# Silane on Si(100): count every saddle once

## Model and conventions

A gas of SiH₄ at temperature $T$ meets clean Si(100) at the same temperature, here 850 K. The model surface is assumed to consist of symmetric dimers. Each dimer is one reactive site of area $a$ and has two mirror planes perpendicular to the surface. One plane contains the dimer bond, the other bisects it.

At the assumed saddle, one Si–H bond breaks over a dimer. The silyl group goes to one dimer atom and the hydrogen to the other. The saddle is symmetric under reflection in the plane containing the dimer bond.

The initial sticking probability $S_0$ is the reaction rate per site divided by the number of molecules striking the area $a$ per unit time. The premises are:

- Transition-state theory holds, without recrossing or tunnelling.
- Rotation is classical, and vibrations are harmonic and separable from it.
- Electronic and surface-vibration factors cancel between reactants and saddle.
- $E_0$ is the barrier between zero-point levels, and vibrational partition functions are counted from those levels.

## Wrong attempt

**This attempt is wrong: it omits the symmetry number and counts one saddle per site.**

Let $n$ be the gas density and $m$ the molecular mass. The flux onto one site is

$$
a\,n\int_0^\infty v\sqrt{\frac{m}{2\pi kT}}\,e^{-mv^2/2kT}\,dv
= a\,n\sqrt{\frac{kT}{2\pi m}} .
$$

Motion across the saddle, with momentum $p$ and reduced mass $\mu$, contributes

$$
\frac1h\int_0^\infty \frac p\mu\,e^{-p^2/2\mu kT}\,dp=\frac{kT}{h}.
$$

With $q_{2D}=2\pi mkT/h^2$, the gas partition function per volume is $q_{2D}^{3/2}q_{rot}q_{vib}$. The attempt therefore writes the rate per site as

$$
r=n\,\frac{kT}{h}\,\frac{q_{ts}}{q_{2D}^{3/2}q_{rot}q_{vib}}\,e^{-E_0/kT}.
$$

Here $q_{ts}$ belongs to one saddle and omits the reaction coordinate. For the rotation the attempt inserts

$$
q_{rot}=\mathcal R=\sqrt\pi\left(\frac{kT}{B}\right)^{3/2},\qquad
B=\frac{\hbar^2}{2I},\qquad I=\frac83 m_H b^2,
$$

where $b$ is the Si–H bond length. Division by the flux gives

$$
S_{wrong}=\frac{q_{ts}}{a\,q_{2D}\,\mathcal R\,q_{vib}}\,e^{-E_0/kT}.
$$

## The symptom

Put an imaginary tag on one hydrogen, leaving all masses and forces unchanged. The total sticking probability must stay the same.

For one direction of the silyl group, the tag can now occupy any of four hydrogen positions at the saddle. This makes four distinguishable saddles with equal $q_{ts}$ and $E_0$. The attempt's denominator contains no symmetry number, so the tag does not change it. The sum becomes $4S_{wrong}$ instead of $S_{wrong}$: a label without physical effect has quadrupled the answer.

## The faulty line

The fault is the line for $r$ with $q_{rot}=\mathcal R$. It has two omissions:

1. **Symmetry number.** Four hydrogens can be labelled in $4!=24$ ways. In the gas these labellings form two mirror-image sets, each with rotational count $\mathcal R$. Dividing by $4!$ for identical nuclei gives $2\mathcal R/24=\mathcal R/12$, so $\sigma=12$. At a saddle fixed to the surface, all 24 labellings are distinct, and the same division leaves a factor of 1. Nuclear-spin weights cancel.
2. **Equivalent saddles.** Reflection in the plane bisecting the dimer exchanges the destinations of silyl and hydrogen. It produces a second saddle of equal energy, so $g=2$ per site.

## Mended derivation

Summing the rate over the $g$ saddles and using $q_{rot}=\mathcal R/\sigma$ gives

$$
\boxed{S_0=\frac{g\,q_{ts}}{a\,q_{2D}\,(\mathcal R/\sigma)\,q_{vib}}\,e^{-E_0/kT}}
$$

and hence

$$
\frac{S_0}{S_{wrong}}=g\sigma=2\times12=24 .
$$

The tag test now passes. The tagged molecule has $\sigma=3$ and eight distinguishable saddles, and $8\times3=24$ again.

For $E_0\ge0$ the exponential is at most 1. The factor before it is then the entropic limit on $S_0$.

## Size of the error

The assumed parameters are $a=$ 0.3 nm², $b=$ 1.5 Å and $E_0=$ 0.2 eV. The assumed wavenumbers are 2200 cm⁻¹ for each Si–H stretch, 950 cm⁻¹ for each bend and 300 cm⁻¹ for each hindered translation or rotation at the saddle.

The gas molecule has four stretches and five bends. The saddle has three stretches, five bends and six hindered motions. These are 14 modes, since the fifteenth is the reaction coordinate.

| Quantity at 850 K | Model value |
|---|---:|
| $S_{wrong}$ | 1.09 × 10⁻⁶ |
| $S_0$, mended | 2.61 × 10⁻⁵ |
| Entropic limit, mended | 4.00 × 10⁻⁴ |

The wrong attempt is too small by a factor of 24. If its formula were fitted to the mended $S_0$, the fitted barrier would be

$$
E_{fit}=E_0-kT\ln 24 .
$$

The shift is 0.233 eV, and the fit returns −0.0328 eV. In this model, the missing count turns a positive barrier into a negative one.

The barrier inserted in the mended and the wrong formula is varied at 850 K, with all other parameters held at the values above. The horizontal line marks the mended $S_0$ for the assumed barrier. The mended curve meets it at 0.2 eV, but the wrong curve, lower by the same factor everywhere, meets it only at −0.0328 eV.

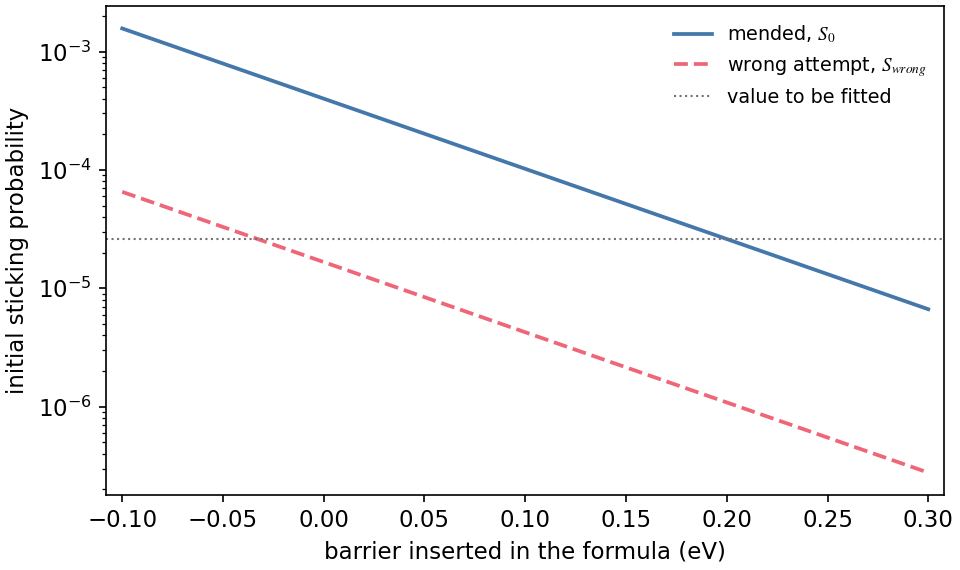

